# When does a segmented polyurethane microphase-separate?

**Student:** I have a polishing-pad polyurethane with alternating hard and soft blocks. I want the value of $\chi N$ at which the mixed melt becomes unstable. What exactly is $N$?

**Lecturer:** $N$ is the number of segments in one complete hard-soft repeat, so each block has $N/2$ segments. Call the hard species A and the soft species B. The premises are these:

1. Each chain is a regular sequence of $n$ AB repeats, and we take $n\to\infty$. Every segment has the same volume $v_0$ and the same statistical length $b$. The two volume fractions are therefore equal.
2. In the mixed state the chains are flexible and Gaussian, with $N$ large enough to replace sums along the chain by integrals.
3. The melt is incompressible, and free of crystals, crosslinks and solvent.
4. The interaction energy is $(k_BT\chi/v_0)\int\phi_A\phi_B\,d^3r$, with $\phi_K$ the local volume fractions. Thus $\chi$ is defined per segment volume $v_0$.
5. Each chain responds to the average field of the others. This is the random-phase approximation.

The threshold we seek is the spinodal: the point where the mixed state loses stability against a small composition wave.

## Response of chains without interactions

**Student:** How do you test stability without knowing the pattern that will form?

**Lecturer:** Apply a weak wave and compute the response. Let a segment of species K at $\mathbf r$ have energy $k_BT\,(u_Ke^{i\mathbf q\cdot\mathbf r}+\text{c.c.})$, with $\mathbf q\neq0$ and real $u_K$. To first order in the field, the Boltzmann factor is one minus the total field energy over $k_BT$. Hence
$$
\Big\langle\sum_{i\in K}e^{-i\mathbf q\cdot\mathbf r_i}\Big\rangle
=-\sum_{K'}u_{K'}\sum_{i\in K}\sum_{j\in K'}\big\langle e^{-i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}\big\rangle_0 .
$$
The zero-order term and the complex-conjugate term vanish because the mixed state is translation invariant. Pairs on different chains also average to zero, since without interactions those chains are placed independently.

Let each chain have $M=nN$ segments. Dividing by the total number of segments gives the volume-fraction amplitudes
$$
\phi_K=-\sum_{K'}S_{KK'}u_{K'},\qquad
S_{KK'}=\frac1M\sum_{i\in K}\sum_{j\in K'}\big\langle e^{-i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}\big\rangle_0 ,
$$
where both sums now run over one chain.

**Student:** That is a two-by-two matrix. Are its diagonal entries equal?

**Lecturer:** Yes. Read an $(AB)_n$ chain from the other end and it becomes $(BA)_n$. Distances along the chain are unchanged, so $S_{AA}=S_{BB}$.

## Switching on $\chi$ and incompressibility

**Student:** Now the segments interact. Where does $\chi$ enter?

**Lecturer:** Differentiate the interaction energy. An added A segment feels $k_BT\chi\phi_B$, and an added B segment feels $k_BT\chi\phi_A$. A further field $\xi$, equal for both species, enforces incompressibility. With external amplitudes $h_A$ and $h_B$,
$$
u_A=h_A+\chi\phi_B+\xi,\qquad u_B=h_B+\chi\phi_A+\xi .
$$
Incompressibility requires $\phi_A=-\phi_B\equiv\phi$. Add the two response equations:
$$
0=-(S_{AA}+S_{AB})(u_A+u_B).
$$
This is met by $u_A+u_B=0$, which fixes $\xi$. Now subtract them, with $D\equiv S_{AA}-S_{AB}$ and $h\equiv h_A-h_B$:
$$
2\phi=-D(u_A-u_B)=-D(h-2\chi\phi).
$$
Solving for the amplitude,
$$
\phi=-\frac{D\,h}{2(1-\chi D)}.
$$

**Student:** A diverging response is suggestive, but why does it mean instability?

**Lecturer:** Because the response fixes the curvature of the free energy. The waves in real space are $2\phi\cos(\mathbf q\cdot\mathbf r)$ and $2h\cos(\mathbf q\cdot\mathbf r)$, so their product averages to $2h\phi$. The quadratic free energy per segment whose stationary point gives the response above is
$$
\frac{f}{k_BT}=2h\phi+2\Big(\frac1D-\chi\Big)\phi^2 .
$$
Set $h=0$. For $\chi<1/D$ a small wave costs free energy. For $\chi>1/D$ it lowers the free energy. As $\chi$ rises, the first wave to become unstable is the one with the largest $D$:
$$
\chi_s=\frac{1}{\max_q D(q)} .
$$

## Turning the chain into a square wave

**Student:** So everything is in $D$. Must I calculate $S_{AA}$ and $S_{AB}$ separately?

**Lecturer:** No. Give A segments the sign $\sigma=+1$ and B segments $\sigma=-1$. Then the signed sum over all pairs is $S_{AA}+S_{BB}-2S_{AB}=2D$.

For a Gaussian chain the separation of segments $i$ and $j$ has variance $|i-j|b^2/3$ along $\mathbf q$. The Gaussian average is therefore $\exp(-q^2b^2|i-j|/6)$. Define
$$
x=\frac{q^2b^2N}{6}
$$
and measure position along the chain in repeats. At fixed $x>0$ the correlations decay exponentially along the chain, so the contribution of the two ends, divided by $M$, vanishes as $n\to\infty$. What remains is
$$
D=\frac N2\int_0^1du\int_{-\infty}^{\infty}dv\,\sigma(u)\sigma(v)e^{-x|u-v|}
=N\int_0^\infty C(t)e^{-xt}\,dt ,
$$
$$
C(t)=\int_0^1\sigma(u)\sigma(u+t)\,du .
$$
The factor $\tfrac12$ has cancelled against the two directions along the chain.

**Student:** And $C(t)$ for alternating blocks?

**Lecturer:** Shift the square wave by $t\le\frac12$. One period contains two sign changes, and each creates a stretch of length $t$ where the two waves disagree. So $C(t)=(1-2t)-2t=1-4t$. A shift by half a repeat exchanges A and B, so $C(t+\frac12)=-C(t)$. Thus $C$ is a triangular wave with slopes $-4,+4,-4,\dots$ and kinks at $t=\frac12,1,\frac32,\dots$

For a continuous, bounded, piecewise-linear function, two integrations by parts give
$$
\int_0^\infty C(t)e^{-xt}dt=\frac{C(0)}x+\frac1{x^2}\Big[C'(0^+)+\sum_kJ_ke^{-xt_k}\Big],
$$
where $J_k$ is the jump of slope at $t_k$. Here the jumps are $+8,-8,+8,\dots$ With $E=e^{-x/2}$ the bracket is a geometric series:
$$
-4+8E-8E^2+\cdots=-4+\frac{8E}{1+E}=-4\,\frac{1-E}{1+E}=-4\tanh\frac x4 .
$$
Therefore
$$
\boxed{\frac{D}{N}=\frac1x-\frac4{x^2}\tanh\frac x4}
$$

**Student:** Could the largest $D$ sit at $q=0$? Then the material would separate macroscopically.

**Lecturer:** Expand the hyperbolic tangent at small $x$: $D/N\to x/48$, which vanishes at $q=0$. At large $x$, $D/N$ falls as $1/x$. Since $D$ is positive between these limits, its maximum is at a finite wavelength. That makes the instability a microphase separation.

## The maximum

**Student:** There could still be several maxima.

**Lecturer:** Let us count them. With $y=x/4$,
$$
\frac DN=\frac14\,g(y),\qquad g(y)=\frac{y-\tanh y}{y^2}.
$$
Differentiate and put $z=2y$:
$$
g'(y)=\frac{4\sinh z-z\cosh z-3z}{4y^3\cosh^2y}.
$$
The denominator is positive. The numerator has the power series
$$
4\sinh z-z\cosh z-3z=\sum_{k=1}^{\infty}\frac{3-2k}{(2k+1)!}\,z^{2k+1}
=\frac{z^3}{6}-\frac{z^5}{120}-\cdots
$$
After the first term every coefficient is negative. Divide by $z^3$: the result starts at $\frac16$ and decreases steadily without lower bound. It crosses zero once, from positive to negative. So $g$ has one stationary point, and it is the maximum.

The root is $z_*=3.212$, hence $x_*=2z_*=6.424$. Inserting it,
$$
\boxed{(\chi N)_s=\frac{4y_*^2}{y_*-\tanh y_*}=15.10},\qquad y_*=\frac{z_*}{2}.
$$
If you prefer to count the segments of one block, $N_b=N/2$, the same threshold reads $(\chi N_b)_s=7.55$.

## Is that harder or easier than for a diblock?

**Student:** I would have expected joining many diblocks to help them separate. Does the threshold go below that of a single diblock?

**Lecturer:** Compare at a stated length. Take first a free diblock of the same $N$ segments. Its reversal also exchanges A and B, so the stability condition $\chi D=1$ carries over. Its correlation function has finite support because the chain ends:
$$
C_1(t)=\begin{cases}1-3t,&0\le t\le\frac12\\-(1-t),&\frac12\le t\le1\end{cases}
$$
and zero beyond. In the first range the overlap has length $1-t$, of which a length $t$ has opposite signs. In the second range all overlapping segments have opposite signs.

The initial slope is $-3$, and the jumps are $+4$ at $t=\frac12$ and $-1$ at $t=1$. The same kink formula gives
$$
\frac{D_1}{N}=\frac{x-3+4E-E^2}{x^2}.
$$
Subtract the multiblock result and put everything over $1+E$:
$$
\frac{D_1-D}{N}=\frac{(-3+4E-E^2)(1+E)+4(1-E)}{x^2(1+E)}
=\frac{(1-E)^3}{x^2(1+E)}>0 .
$$
The free diblock responds more strongly at every nonzero $q$. Its maximum $D_1$ is therefore larger and its threshold lower. Numerical maximisation gives $\chi N=10.49$ for the diblock, against $15.10$ for the multiblock.

**Student:** So joining the diblocks makes separation harder?

**Lecturer:** At fixed repeat length, yes. In the multiblock, the far end of each B block is joined to another A block. But there is a second way to cut the chain. Cut every block at its midpoint. The pieces are diblocks of total length $N/2$.

To get their response $D_{1/2}$, replace $N$ by $N/2$ and $x$ by $x/2$ in $D_1$. With $G=e^{-x/4}$,
$$
\frac{D_{1/2}}{N}=\frac{x-6+8G-2G^2}{x^2}.
$$
Since $E=G^2$, subtraction now gives
$$
\frac{D-D_{1/2}}{N}
=\frac{(6-8G+2G^2)(1+G^2)-4(1-G^2)}{x^2(1+G^2)}
=\frac{2(1-G)^4}{x^2(1+G^2)}>0 .
$$
These short diblocks respond less than the intact multiblock. Their threshold, expressed with the original $N$, is $\chi N=20.99$.

**Student:** Then my intuition was about the second cut.

**Lecturer:** Yes. Joining half-blocks into full blocks lowers the threshold from $20.99$ to $15.10$. Joining full diblocks end to end raises it from $10.49$ to $15.10$. The two statements agree once the length is named.

The plot below shows the value of $\chi N$ at which a wave of given $x$ becomes unstable, for the multiblock and for the free diblocks from the two cuts, with $N$ always the repeat length of the multiblock. The minimum of each curve is the threshold of that melt. The multiblock curve stays between the two diblock curves, and its minimum touches the marked line at $\chi N=15.10$.

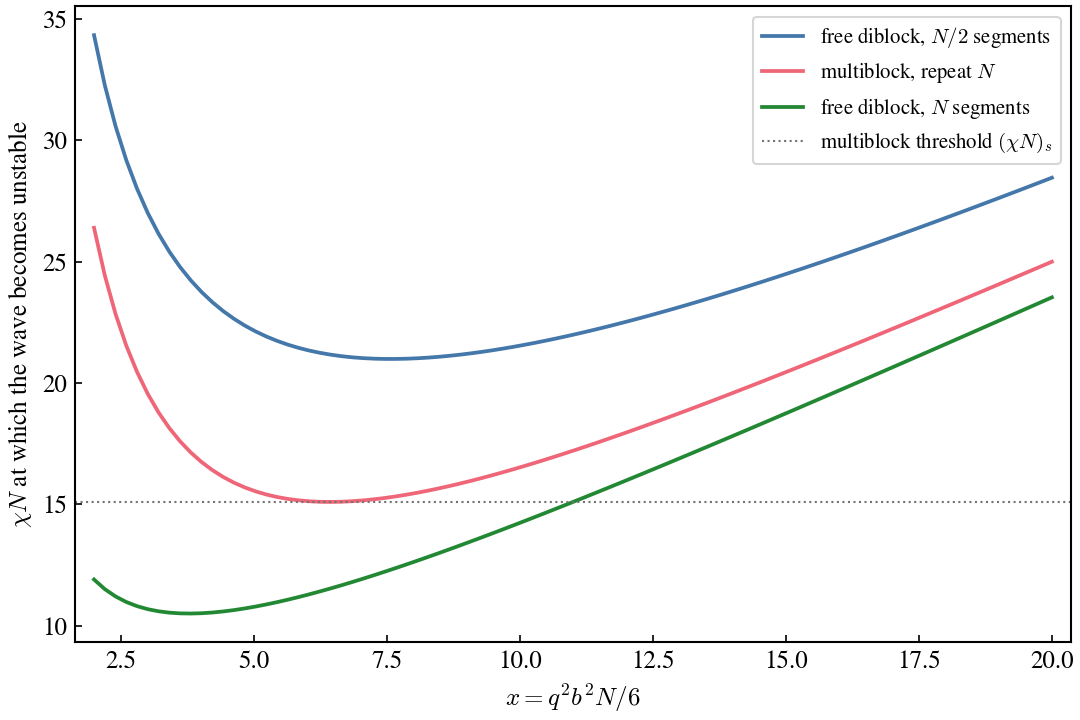

## Casting and post-cure

**Student:** Suppose I cast at 100 °C and post-cure at 120 °C. Which side of the threshold am I on?

**Lecturer:** We need a model for $\chi$ and a chain. Take $\chi=\theta/T$ with an assumed $\theta=145$ K, an assumed repeat of $N=40$ segments and an assumed segment length $b=0.7$ nm. The numbers below belong to this model. We also keep the premise of an uncrosslinked melt at both temperatures.

The absolute temperatures are $373.15$ K and $393.15$ K. At each temperature,
$$
\chi N=\frac{\theta N}{T},\qquad N_s(T)=\frac{(\chi N)_s\,T}{\theta},
$$
where $N_s$ is the repeat length that would sit at the threshold.

| Step | $\chi$ | $\chi N$ | $N_s$ | Mixed melt |
|---|---:|---:|---:|---|
| Casting, 100 °C | 0.3886 | 15.54 | 38.8 | unstable |
| Post-cure, 120 °C | 0.3688 | 14.75 | 40.9 | stable to small waves |

The threshold $15.10$ lies between the two values of $\chi N$. Setting $\theta N/T_s=(\chi N)_s$ locates the crossing:
$$
T_s=\frac{\theta N}{(\chi N)_s}=384.2\ \text{K},
$$
or 111.1 °C.

**Student:** Does the post-cure then erase the pattern formed during casting?

**Lecturer:** This calculation does not decide that. We expanded about the mixed melt and kept terms quadratic in a small wave. A pattern of large amplitude needs the higher terms. What we can conclude is that a melt which is still mixed at 120 °C does not gain free energy from a small composition wave.

**Student:** Is it then indifferent to composition waves at 120 °C?

**Lecturer:** No. The response formula multiplies the interaction-free response by $1/(1-\chi D)$. At the most responsive wavelength $\chi D=\chi N/(\chi N)_s$, so the factor is 44. The melt is stable but strongly responsive.

**Student:** And the length scale of the first instability?

**Lecturer:** Use $x_*=q_*^2b^2N/6$:
$$
\Lambda_*=\frac{2\pi}{q_*}=2\pi b\sqrt{\frac{N}{6x_*}}=4.48\ \text{nm}.
$$
This is the wavelength that first becomes unstable when the model melt is cooled through $T_s$. With these assumed parameters, casting takes place on the unstable side of the threshold and post-cure on the stable side.